Misfit strain and the Curie point of a (001) film: limits and scaling

1. Premises

I take a ferroelectric film with a cubic nonpolar parent, axes 1 and 2 in the plane and axis 3 along the normal. The film is laterally infinite, many cells thick and coherent with its substrate, and its surfaces add no short-range energy that depends on the polarisation P. Strains are small, elasticity is linear and tension counts positive. With normal stresses σᵢ, the Gibbs energy per volume is

G = A|P|² + G′(P) − Σᵢ σᵢeᵢ − ½s₁₁(σ₁² + σ₂² + σ₃²) − s₁₂(σ₁σ₂ + σ₂σ₃ + σ₃σ₁),

A = (T − T₀)/(2ε₀C).

Here ε₀ is the vacuum permittivity, and T₀ and C are the Curie–Weiss temperature and Curie constant of the free crystal. The spontaneous strains are e₁ = Q₁₁P₁² + Q₁₂(P₂² + P₃²) and its cyclic permutations, with Q₁₂ < 0 < Q₁₁ + Q₁₂. The compliance combinations S₊ = s₁₁ + s₁₂ and S₋ = s₁₁ − s₁₂ are positive by elastic stability. The anharmonic part G′ equals βP⁴ + γP⁶ along a cube axis, with γ > 0. All coefficients except A are independent of temperature.

The substrate imposes no shear, and a spontaneous shear is a product of two components of P, so shear energy starts at fourth order. Beyond second order I restrict myself to uniform states polarised along one cube axis. "Curie point" means the equilibrium transition among these states, and "instability temperature" means the zero of a P² coefficient.

The misfit is u = (b − a₀)/a₀, where b is the substrate spacing and a₀ the lattice constant of the stress-free cubic parent. My reference case has a rigid substrate, equal misfit along both axes, u independent of temperature, a free top surface and ideal short-circuited electrodes. Sections 5 to 8 relax one condition at a time.

2. The shift

I let the substrate impose the strains u₁ = u + δ and u₂ = u − δ, so that δ = 0 is the reference case. The free surface gives σ₃ = 0. The strains are −∂G/∂σᵢ, hence

u₁ − e₁ = s₁₁σ₁ + s₁₂σ₂,
u₂ − e₂ = s₁₂σ₁ + s₁₁σ₂.

Their sum and difference give σ₁ + σ₂ and σ₁ − σ₂. At imposed strain the potential to minimise is F = G + σ₁u₁ + σ₂u₂, which becomes

F = A|P|² + G′ + [u − (e₁ + e₂)/2]²/S₊ + [δ − (e₁ − e₂)/2]²/S₋.   (1)

The ideal electrodes keep the field zero for uniform P. At δ = 0, with P along axis 3 (⊥) or axis 1 (∥), equation (1) takes the form u²/S₊ + A⊥P² + β⊥P⁴ + γP⁶ or its ∥ counterpart, where

A⊥ = A − 2Q₁₂u/S₊,
A∥ = A − (Q₁₁ + Q₁₂)u/S₊,
β⊥ = β + Q₁₂²/S₊,
β∥ = β + (Q₁₁ + Q₁₂)²/(4S₊) + (Q₁₁ − Q₁₂)²/(4S₋).

Setting A⊥ and A∥ to zero gives the instability temperatures:

T⊥ − T₀ = K⊥u,   K⊥ = 4ε₀CQ₁₂/(s₁₁ + s₁₂),   (2)
T∥ − T₀ = K∥u,   K∥ = 2ε₀C(Q₁₁ + Q₁₂)/(s₁₁ + s₁₂).   (3)

A nonuniform perturbation does not become unstable earlier. At second order its elastic energy is −Σᵢ σᵢeᵢ with the uniform stresses of the nonpolar state, the same local form as above. It adds gradient and electrostatic energies, which I take to be non-negative.

On cooling, the nonpolar state meets the higher of T⊥ and T∥. Since K⊥ < 0 < K∥, compression selects out-of-plane P and tension selects in-plane P. The upper instability temperature is therefore a V in u, with its minimum T₀ at zero misfit.

3. Dimensions and numbers

Temperature enters through (T − T₀)/C, and ε₀Q/S₊ is a pure number for either electrostrictive coefficient Q. Equations (2) and (3) thus have the structure

shift = C × (ε₀Q/S₊) × u,

so the temperature that multiplies the strain is C. Comparing the shift with T₀ defines a strain scale u₀ = T₀/|K⊥|. Under compression T⊥ = T₀(1 + |u|/u₀): T₀ dominates for |u| ≪ u₀, the strain term dominates for |u| ≫ u₀, and (1) generates no higher power of u. The anharmonic coefficients do not enter the shift, but they supply a second temperature scale, ε₀Cβ²/γ.

For BaTiO₃ on GdScO₃ I build a model with these assumed parameters (C inside a unit is the coulomb):

T₀ = 390 K, Curie constant 1.5 × 10⁵ K,
Q₁₁ = 0.11 m⁴/C², Q₁₂ = −0.045 m⁴/C²,
s₁₁ = 8 × 10⁻¹² Pa⁻¹, s₁₂ = -2.5 × 10⁻¹² Pa⁻¹,
β = -2 × 10⁸ J m⁵/C⁴, γ = 5 × 10⁹ J m⁹/C⁶.

A square lattice of assumed spacing b = 3.97 Å stands for the GdScO₃ surface. All numerical results below belong to this model.

The compiled lattice constants of tetragonal BaTiO₃ at 300 K are a = 3.994 Å and c = 4.034 Å (Wikipedia). They contain the spontaneous strain, a = a₀(1 + Q₁₂P²) and c = a₀(1 + Q₁₁P²). Eliminating P² gives

a₀ = (Q₁₁a − Q₁₂c)/(Q₁₁ − Q₁₂) = 4.006 Å.

The misfit is then u = −0.889 %, and the nonpolar film carries a stress u/S₊ = −1.62 GPa. The coupling number is ε₀Q₁₂/S₊ = −0.0724. Per percent of strain, the slopes are −435 K for K⊥ and 314 K for K∥. They give

T⊥ = 776 K,   T∥ = 111 K.

The out-of-plane shift is 386 K. With u₀ = 0.897 %, the model lies near the crossover |u| = u₀. A change of 0.01 Å in the assumed b moves T⊥ by 109 K.

The misfit u is varied in the plot of (2) and (3), with the film coefficients held at their model values. The two lines cross at T₀ = 390 K, and their upper parts form the V that the nonpolar state meets on cooling, with the out-of-plane arm under compression steeper than the in-plane arm under tension. The model film on GdScO₃, marked at u = −0.889 %, lies on the out-of-plane arm.

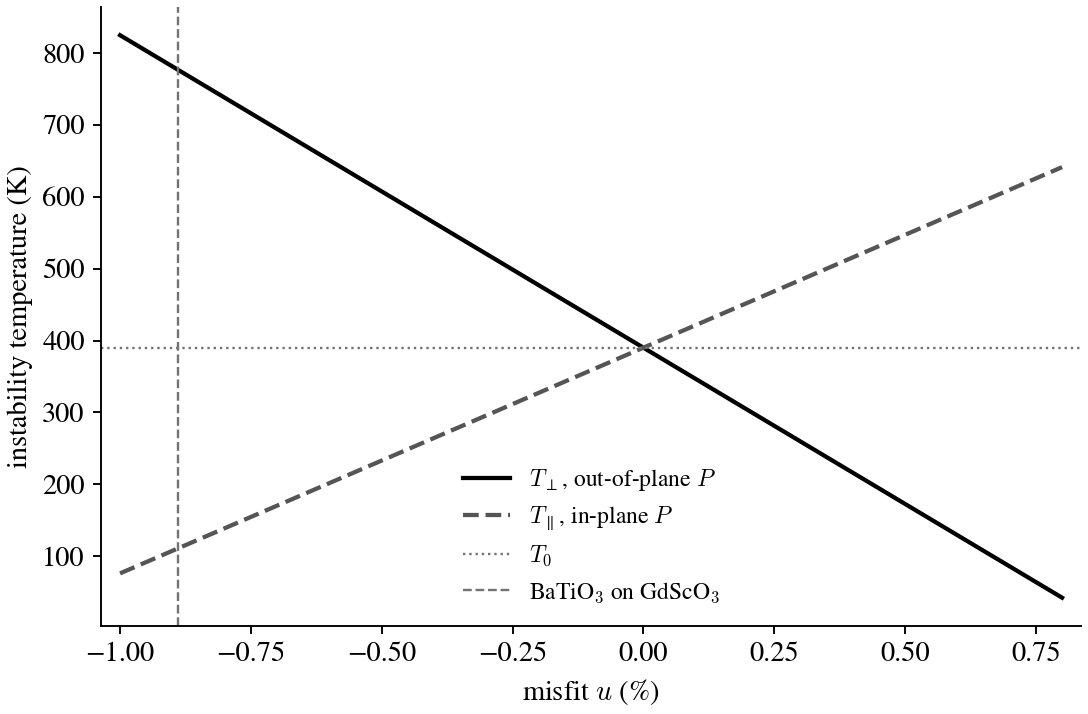

4. Small and large strain

The limit u → 0 does not restore the free crystal, because the additions to β in β⊥ and β∥ do not depend on u. For β < 0 the free crystal has a first-order transition at A = β²/(4γ), where its potential is γP²[P² + β/(2γ)]² and has degenerate minima. Its Curie point lies above T₀ by

τ = ε₀Cβ²/(2γ) = 5.31 K.   (4)

In the model film β⊥ = 1.68 × 10⁸ and β∥ = 5.64 × 10⁸ J m⁵/C⁴. Both are positive, so the transition is continuous and the Curie point equals the upper instability temperature. Measured from the Curie point of the free crystal, the shift under compression is K⊥u − τ. It is negative for |u| < τ/|K⊥| = 0.0122 %, and at large compression the relative correction to K⊥u is −τ/(K⊥u).

Below T⊥ I put θ = T⊥ − T. The condition ∂F/∂P = 0 reads 3γP⁴ + 2β⊥P² = θ/(2ε₀C), so

P² = (β⊥/(3γ))(√(1 + x) − 1),   x = θ/θ₀,   θ₀ = 2ε₀Cβ⊥²/(3γ).   (5)

Expanding the root at both ends gives

x ≪ 1:   P² = [θ/(4ε₀Cβ⊥)](1 − x/4 + …),
x ≫ 1:   P² = √(θ/(6ε₀Cγ)) (1 − 1/√x + …).

The leading terms cross at x = 4. At a fixed temperature above T₀, the threshold θ = 0 lies in compression and θ is linear in u, so P grows first as the square root and then as the fourth root of the compression beyond threshold. The crossover lies at θ = 20.0 K, equivalent to a strain increment of 0.0461 %.

At 300 K the model has x = 95.1, on the fourth-root side. The leading term gives P = 0.331 C/m², the first correction brings it to 0.313 C/m², and (5) gives 0.314 C/m².

5. Stiff and soft substrates

Let the film have thickness h, and the substrate thickness H and biaxial compliance S′. I hold the pair flat and let the substrate take a uniform in-plane strain w. For out-of-plane P the elastic energy per film volume is

(u + w − Q₁₂P²)²/S₊ + (H/h)w²/S′.

Its minimum over w is (u − Q₁₂P²)²/[S₊(1 + ρ)], with ρ = hS′/(HS₊). Thus S₊ is replaced by S₊(1 + ρ), and

T⊥ − T₀ = K⊥u/(1 + ρ),

ρ ≪ 1:   T⊥ − T₀ = K⊥u(1 − ρ + …),
ρ ≫ 1:   T⊥ − T₀ = (K⊥u/ρ)(1 − 1/ρ + …).

The shift is halved at ρ = 1. A second crossover lies where the quartic coefficient β + Q₁₂²/[S₊(1 + ρ)] vanishes, at

ρₜ = Q₁₂²/(S₊|β|) − 1 = 0.841.

Beyond this tricritical value the out-of-plane transition is first order, and ρ → ∞ recovers the free crystal with its offset (4).

For h = 50 nm, H = 0.5 mm and an assumed S′ = 4 × 10⁻¹² Pa⁻¹, I find ρ = 7.27 × 10⁻⁵, in the stiff limit. Reaching ρₜ would require thinning the substrate to 43.2 nm.

6. Thermal expansion mismatch

Now let u(T) = u(T₀) + η(T − T₀), where η is the expansion coefficient of the substrate minus that of the cubic parent. With λ = K⊥η,

2ε₀CA⊥ = (1 − λ)(T − T₀) − K⊥u(T₀).

For λ < 1 the instability lies at

T⊥ − T₀ = K⊥u(T₀)/(1 − λ),

and the apparent Curie constant is C/(1 − λ). The limits are

|λ| ≪ 1:   T⊥ − T₀ = K⊥u(T₀)(1 + λ + …),
λ → −∞:   T⊥ − T₀ = −[u(T₀)/η](1 + 1/λ + …).

In the second limit the instability is pinned to the temperature at which the misfit vanishes, and C and Q₁₂ drop out of the leading term. For λ ≥ 1, cooling no longer lowers A⊥ and so cannot drive this instability. The crossover |λ| = 1 corresponds to |η| = 2.30 × 10⁻⁵ K⁻¹.

I anchor u at its value for 300 K and assume η = -1 × 10⁻⁶ K⁻¹. Then λ = 0.0435, and T⊥ rises by 21.7 K over the reference case.

7. Imperfect screening

I model each electrode as a series capacitance ε₀/ℓ per area, with effective screening length ℓ, and keep P uniform. In the film the displacement is D = ε₀κE + P, where κ is a background relative permittivity. The short circuit requires Eh + 2ℓD/ε₀ = 0, so

E = −2ℓP/[ε₀(h + hₛ)],   hₛ = 2κℓ.

The field energy of film and electrodes, per film volume, is ε₀κE²/2 + ℓD²/(ε₀h) = ℓP²/[ε₀(h + hₛ)]. This adds to A⊥ and lowers T⊥ by

ΔTₑ = 2Cℓ/(h + hₛ),

h ≫ hₛ:   ΔTₑ = (2Cℓ/h)(1 − hₛ/h + …),
h ≪ hₛ:   ΔTₑ = (C/κ)(1 − h/hₛ + …).

A uniform in-plane P produces no bound charge, so T∥ is unchanged. Since the uniform mode is one admissible perturbation, T₀ + K⊥u − ΔTₑ is a lower bound on the temperature at which the nonpolar state first becomes unstable.

For κ I adopt the compiled mean high-frequency dielectric constant of BaTiO₃, 5.75 (He 2017), and I assume ℓ = 0.01 nm. Then hₛ = 0.115 nm, less than one cell, so the films admitted in section 1 lie on the thick side. At h = 50 nm, ΔTₑ = 59.9 K.

The condition for using (2) is ΔTₑ ≪ K⊥u, which introduces a further length. Depolarisation cancels the strain shift at

h₁ = 2Cℓ/(K⊥u) − hₛ = 7.65 nm,

which scales as ℓ/|u| with the constant correction −hₛ. The uniform out-of-plane instability falls below the in-plane one, despite the compression, for thicknesses under

h₂ = 2Cℓ/[(K⊥ − K∥)u] − hₛ = 4.39 nm.

8. Unequal misfits

For δ ≠ 0 the last term of (1) contributes nothing to A⊥, because e₁ = e₂ for out-of-plane P. It splits the two in-plane instabilities, and the upper one is

T∥ = T₀ + K∥u + K′|δ|,   K′ = 2ε₀C(Q₁₁ − Q₁₂)/S₋.

In the model K′ is 392 K per percent. Since K∥ − K⊥ = 2ε₀C(Q₁₁ − Q₁₂)/S₊, this branch overtakes T⊥ under mean compression at

|δ| = |u|S₋/S₊ = 1.70 %.

The crossover is independent of C and of the electrostrictive coefficients. It is the point at which the larger of the two stresses u/S₊ ± δ/S₋ turns tensile. Below it the upper instability temperature is (2), with no correction in δ, and above it that temperature rises linearly with |δ|.

9. The corrections together

For equal misfits and uniform out-of-plane P, the results of sections 5 to 7 combine into

2ε₀CA⊥ = T − T₀ − K⊥u(T)/(1 + ρ) + ΔTₑ.

For λ < 1 + ρ this coefficient falls on cooling and vanishes at

T⊥ − T₀ = [K⊥u(T₀) − (1 + ρ)ΔTₑ]/(1 + ρ − λ).

This reduces to (2) when ρ ≪ 1, |λ| ≪ 1 and ΔTₑ ≪ K⊥u. Taken one at a time in the 50 nm model film, the corrections to the reference shift of 386 K are, in decreasing size, −59.9 K from screening, +21.7 K from thermal mismatch and −0.0281 K from substrate compliance. Together they move the uniform out-of-plane instability from 776 K to 735 K.